# Optimum field direction for g-tensor modulation resonance

A gate voltage that changes the g-tensor of a hole spin can drive the spin at its Larmor frequency. The drive rate depends on the direction of the static magnetic field. For two principal g-values that change with voltage while their axes stay fixed, the best direction and the highest Rabi frequency have closed forms. This tutorial derives them twice and applies them to a model silicon nanowire hole dot.

## 1. Model and conventions

The lowest two states of the dot form a pseudospin one-half with Pauli matrices $\sigma_1,\sigma_2,\sigma_3$ and the Hamiltonian

$$H=\frac{\mu_B}{2}\,\boldsymbol\sigma\cdot g\,\mathbf B .$$

The static field has magnitude $B$ and lies in the plane of principal axes 1 and 2, at angle $\theta$ from axis 1:

$$\mathbf B=B(\cos\theta,\ \sin\theta,\ 0).$$

The principal values $g_1,g_2$ are nonzero. The third principal value drops out because the field has no component along axis 3.

The gate voltage is its operating value plus $V\cos\omega t$. Here $V$ is the peak amplitude at the gate, neither rms nor peak-to-peak. A prime denotes a derivative with respect to gate voltage at the operating point. To first order in $V$,

$$g_i(t)=g_i+g_i'V\cos\omega t,\qquad i=1,2 .$$

"Fixed axes" means that the modulated tensor remains diagonal in the same spin and field axes.

Three abbreviations shorten the algebra:

$$\Delta=g_1g_2'-g_2g_1',\qquad G(\theta)=\sqrt{g_1^2\cos^2\theta+g_2^2\sin^2\theta},\qquad f_0=\frac{\mu_BBG}{h}.$$

$G$ is the effective g-factor along the field and $f_0$ is the Larmor frequency. The drive is resonant, $\omega=\omega_0=2\pi f_0$, so its frequency is retuned when $\theta$ changes. The Rabi frequency $f_R$ counts full population cycles per unit time: up, down and up again.

**Result.** At fixed $B$ and $V$, with $\Delta\neq0$ and $0<\theta<90^\circ$, the Rabi frequency peaks at

$$\boxed{\tan^2\theta_{\rm opt}=\left|\frac{g_1}{g_2}\right|,\qquad f_{\max}=\frac{\mu_BBV\,|g_1g_2'-g_2g_1'|}{2h\,(|g_1|+|g_2|)}}$$

The other quadrants give the same peak, since $f_R$ will turn out to depend on $|\sin\theta\cos\theta|$ and $G$.

## 2. First derivation: Hamiltonian in a rotating frame

### Step 1: split the drive into two parts

Write $H=\tfrac{\hbar}{2}\boldsymbol\Omega\cdot\boldsymbol\sigma$. The static part of the Larmor vector is

$$\boldsymbol\Omega_0=\frac{\mu_BB}{\hbar}(g_1\cos\theta,\ g_2\sin\theta,\ 0),$$

and the modulation adds $\mathbf a\cos\omega t$ with

$$\mathbf a=\frac{\mu_BBV}{\hbar}(g_1'\cos\theta,\ g_2'\sin\theta,\ 0).$$

Choose a unit vector $\mathbf n$ along $\boldsymbol\Omega_0$ and a unit vector $\mathbf m$ at right angles to it in the same plane:

$$\mathbf n=\frac{(g_1\cos\theta,\ g_2\sin\theta,\ 0)}{G},\qquad
\mathbf m=\frac{(-g_2\sin\theta,\ g_1\cos\theta,\ 0)}{G}.$$

They satisfy $\mathbf n\times\mathbf m=\mathbf e_3$. The component of $\mathbf a$ along $\mathbf n$, called $a_\parallel$, modulates the level splitting. The component along $\mathbf m$ couples the two levels:

$$a_\perp=\mathbf a\cdot\mathbf m
=\frac{\mu_BBV}{\hbar}\,\frac{-g_2g_1'\sin\theta\cos\theta+g_1g_2'\sin\theta\cos\theta}{G}
=\frac{\mu_BBV}{\hbar}\,\frac{\Delta\sin\theta\cos\theta}{G}.$$

### Step 2: find the Rabi frequency

With $\sigma_n=\mathbf n\cdot\boldsymbol\sigma$ and $\sigma_m=\mathbf m\cdot\boldsymbol\sigma$, the Hamiltonian reads

$$H=\frac{\hbar}{2}\left[\omega_0\sigma_n+(a_\parallel\sigma_n+a_\perp\sigma_m)\cos\omega t\right].$$

Transform to a frame that rotates about $\mathbf n$ by writing $|\psi\rangle=R|\chi\rangle$ with $R=e^{-i\omega t\sigma_n/2}$. The Hamiltonian in this frame is $R^\dagger HR-\tfrac{\hbar\omega}{2}\sigma_n$. At resonance its static term cancels. The commutation rules give

$$R^\dagger\sigma_mR=\sigma_m\cos\omega t-\sigma_3\sin\omega t .$$

What remains is

$$\frac{\hbar}{2}\cos\omega t\left[a_\parallel\sigma_n+a_\perp(\sigma_m\cos\omega t-\sigma_3\sin\omega t)\right].$$

Take $|a_\parallel|,|a_\perp|\ll\omega$ and replace this Hamiltonian by its mean over one drive period. The means of $\cos\omega t$ and $\sin\omega t\cos\omega t$ vanish, while that of $\cos^2\omega t$ is $1/2$. Therefore

$$\bar H=\frac{\hbar a_\perp}{4}\,\sigma_m .$$

A spin that starts in an eigenstate of $\sigma_n$ is found in the other eigenstate with probability

$$P(t)=\sin^2\frac{a_\perp t}{4}=\frac{1}{2}\left(1-\cos\frac{a_\perp t}{2}\right).$$

The angular frequency of the population is $|a_\perp|/2$, so $f_R=|a_\perp|/(4\pi)$. With $h=2\pi\hbar$,

$$f_R(\theta)=\frac{\mu_BBV|\Delta|}{2h}\,\frac{|\sin\theta\cos\theta|}{G(\theta)} .$$

### Step 3: maximise by completing a square

For $0<\theta<90^\circ$, the square of the inverse angular factor is

$$\frac{G^2}{\sin^2\theta\cos^2\theta}
=\frac{g_1^2}{\sin^2\theta}+\frac{g_2^2}{\cos^2\theta}
=g_1^2+g_2^2+g_1^2\cot^2\theta+g_2^2\tan^2\theta .$$

Since $\cot\theta\tan\theta=1$, adding and subtracting $2|g_1g_2|$ gives

$$\frac{G^2}{\sin^2\theta\cos^2\theta}
=(|g_1|+|g_2|)^2+\left(|g_1|\cot\theta-|g_2|\tan\theta\right)^2 .$$

The first square does not depend on $\theta$. The second is non-negative and vanishes when $|g_1|\cot\theta=|g_2|\tan\theta$, which is $\tan^2\theta=|g_1/g_2|$. There the angular factor reaches its largest value, $1/(|g_1|+|g_2|)$. Inserting it into $f_R$ gives the boxed result.

## 3. Second derivation: a spin following a rocking axis

This route uses the motion of the Bloch vector. The gate rocks the precession axis back and forth, and the rocking pumps the angle between spin and axis.

### Step 1: make both g-values positive

A half-turn of the spin axes about axis 2 reverses $\sigma_1$ and $\sigma_3$. It therefore changes the signs of $g_1$ and $g_1'$ together and leaves $|\Delta|$ unchanged. A half-turn about axis 1 does the same for $g_2$ and $g_2'$. Hence take $g_1,g_2>0$ and $0<\theta<90^\circ$, and restore absolute values at the end.

Let $\varphi$ be the angle of the Larmor vector from axis 1. It follows from

$$\tan\varphi=\frac{g_2}{g_1}\tan\theta,\qquad
\cos\varphi=\frac{g_1\cos\theta}{G},\qquad
\sin\varphi=\frac{g_2\sin\theta}{G}.$$

### Step 2: write the motion relative to the moving axis

The Bloch vector $\mathbf s=\langle\boldsymbol\sigma\rangle$ obeys $\dot{\mathbf s}=\boldsymbol\Omega\times\mathbf s$. Let $\mathbf n(t)=(\cos\varphi,\sin\varphi,0)$ be the instantaneous direction of $\boldsymbol\Omega$, and let $\mathbf m(t)=(-\sin\varphi,\cos\varphi,0)$. Then $\dot{\mathbf n}=\dot\varphi\,\mathbf m$. For a pure state, describe the spin by a polar angle $\beta$ from $\mathbf n$ and a precession phase $\chi$:

$$\mathbf s=\cos\beta\,\mathbf n+\sin\beta\,(\cos\chi\,\mathbf m+\sin\chi\,\mathbf e_3).$$

Precession about $\mathbf n$ does not change $\mathbf s\cdot\mathbf n$. The motion of the axis does:

$$\frac{d}{dt}\cos\beta=\mathbf s\cdot\dot{\mathbf n}=\dot\varphi\sin\beta\cos\chi
\quad\Rightarrow\quad \dot\beta=-\dot\varphi\cos\chi .$$

The component along the fixed axis 3 obeys $\tfrac{d}{dt}(\sin\beta\sin\chi)=\Omega\sin\beta\cos\chi$. Inserting $\dot\beta$ gives

$$\dot\chi=\Omega+\dot\varphi\cot\beta\sin\chi .$$

### Step 3: average the pumping over a drive period

To first order in $V$, the axis angle is $\varphi(t)=\varphi+\varphi'V\cos\omega t$, so

$$\dot\varphi(t)=-\varphi'V\omega\sin\omega t .$$

At resonance write $\chi=\omega t+\chi_0$, where $\chi_0$ changes slowly. The modulation of $|\boldsymbol\Omega|$ has zero mean. It adds to $\chi$ an oscillating phase of first order in $V$, which changes the pumping terms at second order. Define $\kappa=\varphi'V\omega/2$. Averaging at first order gives

$$\dot\beta=-\kappa\sin\chi_0,\qquad \dot\chi_0=-\kappa\cot\beta\cos\chi_0 .$$

The cotangent diverges at the poles, so pass to Cartesian components $u=\sin\beta\cos\chi_0$, $w=\sin\beta\sin\chi_0$ and $z=\cos\beta$. Differentiation and substitution yield

$$\dot u=0,\qquad \dot w=-\kappa z,\qquad \dot z=\kappa w .$$

These equations are regular at the poles. A spin that starts aligned with the axis has $z=1$ and $u=w=0$, so $z(t)=\cos\kappa t$. The population repeats with frequency $|\kappa|/(2\pi)$:

$$f_R=\frac{1}{2}f_0V|\varphi'| .$$

The Rabi frequency is half the Larmor frequency times the amplitude, in radians, of the axis rocking.

### Step 4: find how far the gate rocks the axis

Differentiate $\tan\varphi=(g_2/g_1)\tan\theta$ with respect to gate voltage at fixed $\theta$:

$$\frac{\varphi'}{\cos^2\varphi}=\frac{g_1g_2'-g_2g_1'}{g_1^2}\tan\theta .$$

With $\cos^2\varphi=g_1^2\cos^2\theta/G^2$ this becomes

$$\varphi'=\frac{\Delta\sin\theta\cos\theta}{G^2}.$$

### Step 5: maximise with an angle sum

The sine of the sum of the field angle and the Larmor angle is

$$\sin(\theta+\varphi)=\sin\theta\,\frac{g_1\cos\theta}{G}+\cos\theta\,\frac{g_2\sin\theta}{G}
=\frac{(g_1+g_2)\sin\theta\cos\theta}{G}.$$

Insert $f_0=\mu_BBG/h$ and $\varphi'$ into $f_R$, then use this identity:

$$f_R(\theta)=\frac{\mu_BBV|\Delta|}{2h(g_1+g_2)}\,\sin(\theta+\varphi).$$

The sine reaches one at $\theta+\varphi=90^\circ$. Then $\tan\theta\tan\varphi=1$, so $(g_2/g_1)\tan^2\theta=1$ and $\tan^2\theta=g_1/g_2$. Restoring absolute values gives the boxed result again.

The condition has a geometric reading. With both g-values positive, the field and the Larmor vector are mirror images in the line at 45° between the principal axes. The effective g-factor there follows from $\cos^2\theta=g_2/(g_1+g_2)$ and $\sin^2\theta=g_1/(g_1+g_2)$:

$$G(\theta_{\rm opt})=\sqrt{|g_1g_2|}.$$

## 4. What each route assumes

Both routes share these premises:

- The dot is an isolated pseudospin one-half, without relaxation or dephasing.
- The field lies in the plane of axes 1 and 2, and the g-values and slopes do not depend on the field.
- The voltage changes $g_1$ and $g_2$ but not their axes.
- $B$ and $V$ stay fixed while $\theta$ varies, and the drive remains resonant.
- The drive is weak enough for averaging over one period at first order in $V$.

The first route expands the Hamiltonian in $V$ and averages it in a frame rotating about the static Larmor vector. It needs $|a_\parallel|,|a_\perp|\ll\omega$. It makes no choice of sign for the g-values, and its maximum follows from a sum of squares.

The second route expands the axis angle $\varphi$ in $V$ and averages the equations of motion of a Bloch vector. It needs $|\varphi'|V\ll1$ and a small relative modulation of the Larmor frequency. It uses half-turns of the spin axes to make the g-values positive, and its maximum follows from an angle sum.

## 5. Worked example: model silicon nanowire hole dot

Take a model hole dot in a silicon nanowire with $g_1=$ 2.5 and $g_2=$ 1.5. The field is 0.5 T and the gate amplitude is 2 mV. The voltage slopes are assumed: $g_1'=$ 1 V⁻¹ and $g_2'=$ 2 V⁻¹. The Rabi frequencies below belong to this model.

1. **Direction.** $\theta_{\rm opt}=\arctan\sqrt{g_1/g_2}=$ 52.2° from axis 1, the axis with the larger g-value.
2. **Slope combination.** $|\Delta|=$ 3.50 V⁻¹.
3. **Larmor frequency.** The effective g-factor is $\sqrt{g_1g_2}=$ 1.94, so $f_0=$ 13.6 GHz.
4. **Rabi frequency.** $f_{\max}=$ 6.12 MHz. A flip from one level to the other takes half a Rabi period, 81.7 ns.

The same formulas give the dependence on field angle:

| $\theta$ (degrees) | $\varphi$ (degrees) | $f_0$ (GHz) | $f_R$ (MHz) |
|---|---|---|---|
| 20 | 12.3 | 16.8 | 3.27 |
| 40 | 26.7 | 15.0 | 5.62 |
| 52.2 | 37.8 | 13.6 | 6.12 |
| 65 | 52.1 | 12.0 | 5.45 |
| 80 | 73.6 | 10.8 | 2.72 |

### A check without averaging

Write the Hamiltonian as $H_0+H_1\cos\omega t$. A solution $e^{-i\varepsilon t/\hbar}\sum_n e^{in\omega t}|u_n\rangle$ of the Schrödinger equation satisfies

$$(H_0+n\hbar\omega)|u_n\rangle+\frac{1}{2}H_1\left(|u_{n-1}\rangle+|u_{n+1}\rangle\right)=\varepsilon|u_n\rangle .$$

At resonance and $H_1=0$, the upper level with index $n$ coincides with the lower level with index $n+1$. The drive splits this pair, and the splitting divided by $h$ is the Rabi frequency. Diagonalising the matrix for $-5\le n\le5$ at the optimum angle gives 6.123 MHz, against 6.123 MHz from the boxed formula.

## 6. Using the result

### Obtain the maximum from spectroscopy

Let $f_1$ and $f_2$ be the Larmor frequencies with the same field magnitude along axis 1 and along axis 2. Since $f_i=\mu_BB|g_i|/h$, the boxed formula becomes

$$f_{\max}=\frac{V\,|f_1f_2'-f_2f_1'|}{2(f_1+f_2)} .$$

The signs of the g-values are not needed: a reversal of $g_i$ also reverses $g_i'$. The optimum angle follows from $\tan^2\theta=f_1/f_2$.

### Keep the drive frequency fixed instead

A fixed source frequency changes the optimisation. Now $f_0$ is held constant and $B$ is adjusted to $hf_0/(\mu_BG)$ at each angle. From $f_R=\tfrac12f_0V|\varphi'|$,

$$f_R=\frac{f_0V|\Delta|}{2}\,\frac{\tan\theta}{g_1^2+g_2^2\tan^2\theta}\qquad(0<\theta<90^\circ).$$

The inequality $g_1^2+g_2^2\tan^2\theta\ge2|g_1g_2|\tan\theta$ becomes an equality at

$$\tan\theta=\left|\frac{g_1}{g_2}\right|,\qquad
f_R=\frac{f_0V}{4}\left|\frac{g_2'}{g_2}-\frac{g_1'}{g_1}\right| .$$

For the model dot this optimum lies at 59.0°. A drive frequency of 10 GHz then requires a field of 0.393 T and gives 4.67 MHz. At the same drive frequency, the fixed-field angle $\theta_{\rm opt}$ gives 4.52 MHz. The optimum therefore depends on which quantity is held constant.

The Rabi frequency peaks closer to axis 2 when the drive frequency is fixed than when the field is fixed, and both curves fall to zero at the principal axes. They show $f_R(\theta)$ for the model dot at a gate amplitude of 2 mV, one with the field held at 0.5 T and the other with the drive frequency held at 10 GHz. The vertical lines mark the two optimum angles, 52.2° and 59.0°.

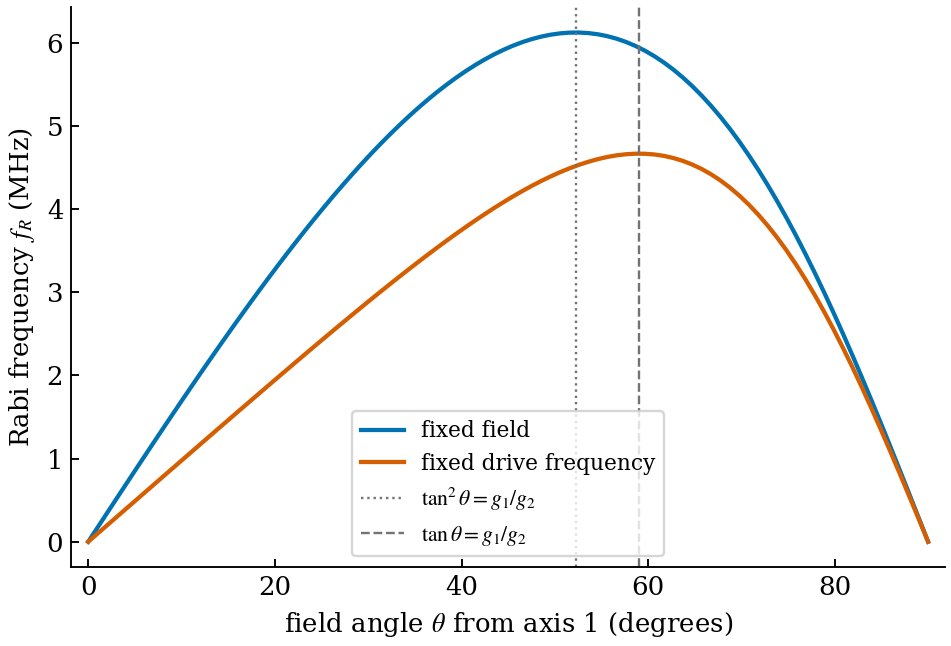

### Recognise directions and slopes that give no drive

At $\theta=0$ and $\theta=90^\circ$ the modulation is parallel to the Larmor vector, so $f_R=0$. The drive also vanishes at every angle when $g_1'/g_1=g_2'/g_2$. Both components of the Larmor vector then scale by the same factor, and its direction stays put.

## 7. Exercises

**Exercise 1.** The principal values are equal, $g_1=g_2=g>0$, but their slopes differ. Find the optimum.

*Solution.* The ratio of the g-values is one, so $\theta_{\rm opt}=45^\circ$. With $\Delta=g(g_2'-g_1')$,

$$f_{\max}=\frac{\mu_BBV|g_2'-g_1'|}{4h}.$$

The common value $g$ cancels.

**Exercise 2.** Made-up spectroscopy readings at the operating voltage are $f_1=$ 17.50 GHz and $f_2=$ 10.50 GHz. Raising the gate voltage by 10 mV shifts them to 17.57 GHz and 10.64 GHz. Find $f_{\max}$ for an amplitude of 2 mV, taking the shifts as linear in voltage.

*Solution.* The slopes are $f_1'=$ 7 GHz/V and $f_2'=$ 14 GHz/V. The spectroscopic formula gives $f_{\max}=$ 6.12 MHz, at an angle of 52.2° from axis 1.

**Exercise 3.** Between which angles does the model dot reach at least half of $f_{\max}$?

*Solution.* The completed square in Section 2 gives

$$\left(\frac{f_{\max}}{f_R}\right)^2=1+\left(\frac{|g_1|\cot\theta-|g_2|\tan\theta}{|g_1|+|g_2|}\right)^2 .$$

At half maximum the left side is 4, so the fraction equals $\pm\sqrt3$. With $S=|g_1|+|g_2|$, the positive roots of the two quadratic equations are

$$\tan\theta_\mp=\frac{\mp\sqrt3\,S+\sqrt{3S^2+4|g_1g_2|}}{2|g_2|}.$$

The angles are 18.6° and 78.6°. The squared difference decreases from the lower angle to $\theta_{\rm opt}$ and increases from there to the upper one, so every angle between them gives at least half of the peak.